# Size and sign of the endpoint pressure step in an SiO₂ clean

While SiO₂ remains, part of the atomic fluorine fed to the chamber leaves as SiF₄, and the film's oxygen leaves as O₂. Once the film is gone, that fluorine leaves as F and F₂. At fixed volumetric pumping speed, the resulting change in particle outflow changes the pressure.

## Premises and derivation

The step is $\Delta p=p_\text{after}-p_\text{before}$, taken between two steady states. The premises are:

- The gas is ideal and well mixed. Its temperature $T$ and volumetric pumping speed $S$ are fixed and the same for all species.
- The chamber receives $G$ fluorine atoms per second and a constant flow $Q_0$ of inert particles.
- The film consumes $K_f n_F$ atoms per second, where $n_F$ is the density of F atoms. Recombination to F₂ consumes $K_r n_F$ atoms per second. Both coefficients have the unit of a pumping speed.
- F₂ does not react. At endpoint $K_f$ drops to zero and nothing else changes.
- The gauge reads total pressure.

The balance of F atoms is $G=(K_f+K_r+S)\,n_F$. The fraction consumed by the film before endpoint, and the fraction of unreacted F that recombines, are therefore

$$U=\frac{K_f}{K_f+K_r+S},\qquad r=\frac{K_r}{K_r+S}.$$

Since $r$ does not contain $K_f$, it is the same before and after endpoint.

Each recombined atom yields half a molecule. Let $b$ be the number of product particles per F atom consumed. The outflows are

$$\dot N_\text{before}=Q_0+G\left[(1-U)\left(1-\tfrac r2\right)+bU\right],\qquad \dot N_\text{after}=Q_0+G\left(1-\tfrac r2\right).$$

With $p=k_BT\dot N/S$, subtraction gives

$$\boxed{\Delta p=\frac{k_BT\,G}{S}\,U\left(1-\frac r2-b\right)}$$

For SiO₂ + 4F → SiF₄ + O₂, two molecules form per four atoms, so $b=1/2$ and

$$\Delta p=\frac{k_BT\,G}{2S}\,U(1-r)=\frac{k_BT\,G\,K_f}{2(S+K_r)(S+K_r+K_f)}.$$

The step is positive for $U>0$ and $r<1$.

## Dimensional analysis

The quantities $\Delta p$, $k_BT$, $G$ and $S$ form one dimensionless group. The two rate coefficients add two ratios:

$$\Pi=\frac{\Delta p\,S}{k_BT\,G},\qquad \kappa=\frac{K_f}{S},\qquad \rho=\frac{K_r}{S}.$$

The result becomes

$$\Pi=\frac{\kappa}{1+\rho+\kappa}\left(1-b-\frac{\rho}{2(1+\rho)}\right).$$

At fixed $S$, $K_f$, $K_r$ and $b$, the step is proportional to $G$ and to $T$, with no crossover in either.

## What sets the sign

At fixed $U$ and $r$, the step is linear in $b$:

- For small $b$, $\Pi\approx U(1-r/2)$, with relative correction $-b/(1-r/2)$.
- At $b=1-r/2$ the step vanishes.
- For larger $b$ it is negative. Formally, at large $b$, $\Pi\approx-Ub$, with relative correction $-(1-r/2)/b$.

The form in which oxygen leaves shifts $b$. If a fraction $y$ of the oxygen leaves as O atoms and the rest as O₂, each SiO₂ unit gives one SiF₄ and $1+y$ oxygen particles. Hence

$$b=\frac{2+y}{4},\qquad 1-\frac r2-b=\frac{2-2r-y}{4}.$$

The sign changes at $y=2(1-r)$. Since $y\le1$, the step is positive for every oxygen split when $r<1/2$ and $U>0$.

## Regimes of the rate coefficients

From here on $b=1/2$. Write $L=S+K_r$ for the total loss coefficient of F atoms without film. A crossover is defined as the point where the two competing terms in a denominator factor are equal. Each row varies one coefficient and holds the others fixed.

| Varied | Small-value limit and leading correction | Large-value limit and leading correction | Crossovers |
|---|---|---|---|
| $K_f$ | $\dfrac{k_BTGK_f}{2L^2}\left(1-\dfrac{K_f}{L}\right)$ | $\dfrac{k_BTG}{2L}\left(1-\dfrac{L}{K_f}\right)$ | $K_f=L$ |
| $K_r$ | $\dfrac{k_BTGK_f}{2S(S+K_f)}\left[1-K_r\left(\dfrac1S+\dfrac1{S+K_f}\right)\right]$ | $\dfrac{k_BTGK_f}{2K_r^2}\left(1-\dfrac{2S+K_f}{K_r}\right)$ | $K_r=S$ and $K_r=S+K_f$ |
| $S$ | $\dfrac{k_BTGK_f}{2K_r(K_r+K_f)}\left[1-S\left(\dfrac1{K_r}+\dfrac1{K_r+K_f}\right)\right]$ | $\dfrac{k_BTGK_f}{2S^2}\left(1-\dfrac{K_f+2K_r}{S}\right)$ | $S=K_r$ and $S=K_r+K_f$ |

The entries follow by expanding each denominator factor with $1/(1+x)\approx1-x$. The crossover $K_f=L$ corresponds to $U=1/2$, and $K_r=S$ corresponds to $r=1/2$.

For $K_r\ll S\ll K_f$ there is an intermediate regime:

$$\Delta p\approx\frac{k_BTG}{2S}\left(1-\frac{K_r}{S}-\frac{S}{K_f}\right).$$

As $S$ rises, the step thus passes from a constant through $1/S$ to $1/S^2$. The local exponent is

$$\frac{d\ln\Delta p}{d\ln S}=-\frac{S}{S+K_r}-\frac{S}{S+K_r+K_f}.$$

The prefactor $1/S$ alone describes a change of pumping speed at fixed $U$ and $r$. At fixed rate coefficients, $U$ and $r$ also change.

## Dilution

Inert flow cancels from $\Delta p$ but raises the pressure on which the step sits. With $q=Q_0/G$,

$$\frac{\Delta p}{p_\text{before}}=\frac{U(1-r)/2}{q+q_c},\qquad q_c=1-\frac r2-\frac{U(1-r)}2.$$

For $q\ll q_c$ the relative step is $\dfrac{U(1-r)}{2q_c}\left(1-\dfrac q{q_c}\right)$. For $q\gg q_c$ it is $\dfrac{U(1-r)}{2q}\left(1-\dfrac{q_c}q\right)$. The crossover is at $q=q_c$.

## Numbers for mostly atomic F

Consider a model chamber at 400 K with an NF₃ flow of 5 × 10²⁰ molecules per second and an argon flow of 5 × 10²⁰ atoms per second. NF₃ is assumed to dissociate completely into F and N₂, so $G$ is three times the NF₃ flow and $Q_0$ is the argon flow plus half the NF₃ flow. The pumping speed is 0.05 m³/s. The assumed rate coefficients are $K_f=$ 0.1 m³/s and $K_r=$ 0.005 m³/s.

| Quantity | Value |
|---|---|
| F atoms per F₂ molecule, $2S/K_r$ | 20 |
| Consumed fraction $U$ | 0.645 |
| Recombined fraction $r$ | 0.0909 |
| Pressure before endpoint | 192 Pa |
| Pressure after endpoint | 241 Pa |
| Step $\Delta p$ | +48.6 Pa |
| Relative step $\Delta p/p_\text{before}$ | 25.3 % |
| Local exponent in $S$ | −1.23 |
| Dilution $q$ and its crossover $q_c$ | 0.500 and 0.661 |

The pumping speed lies between its crossovers at 0.005 and 0.105 m³/s. The intermediate limit without corrections, $k_BTG/(2S)$, is 82.8 Pa; the complete expression gives 48.6 Pa. Doubling $S$ at fixed rate coefficients lowers the step to 19.2 Pa, which is less than half.

How closely does the step follow the intermediate $1/S$ law between the two crossovers? The plot shows $\Delta p$ against $S$ at $T=$ 400 K, $G=$ 1.50 × 10²¹ s⁻¹, $K_f=$ 0.1 m³/s and $K_r=$ 0.005 m³/s, together with the lowest of the three uncorrected limits: constant, $1/S$ and $1/S^2$. The complete expression joins the outer two limits but stays visibly below the $1/S$ segment throughout, because the crossovers are too close together for the intermediate regime to develop fully.

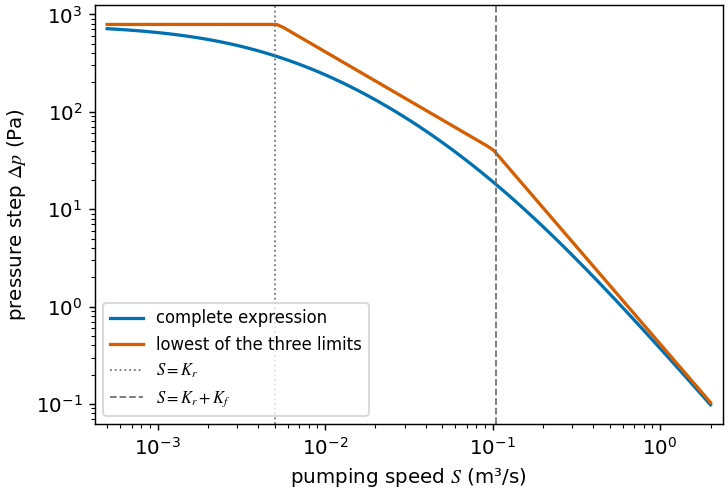

If all oxygen left as atoms, $b$ would be $3/4$ and the step would be +21.9 Pa.

## When the recombined fraction changes

Now drop the premise that $K_r$ stays constant, and let $r_1$ and $r_2$ be the recombined fractions before and after endpoint. The same particle count gives

$$\Delta p=\frac{k_BTG}{2S}\left[U(1-r_1)-(r_2-r_1)\right].$$

The step vanishes at $r_2=1-(1-U)(1-r_1)$. At this point the outflow of F atoms is the same before and after endpoint. This identifies the source of the SiO₂ step: F₂ and the product mixture SiF₄ + O₂ both carry two fluorine atoms per molecule on average, so the pressure responds to the change in atomic F outflow.

For the model chamber, with $r_1$ equal to the tabulated $r$, the sign changes at $r_2=$ 0.677. The step is positive below this value and negative above it.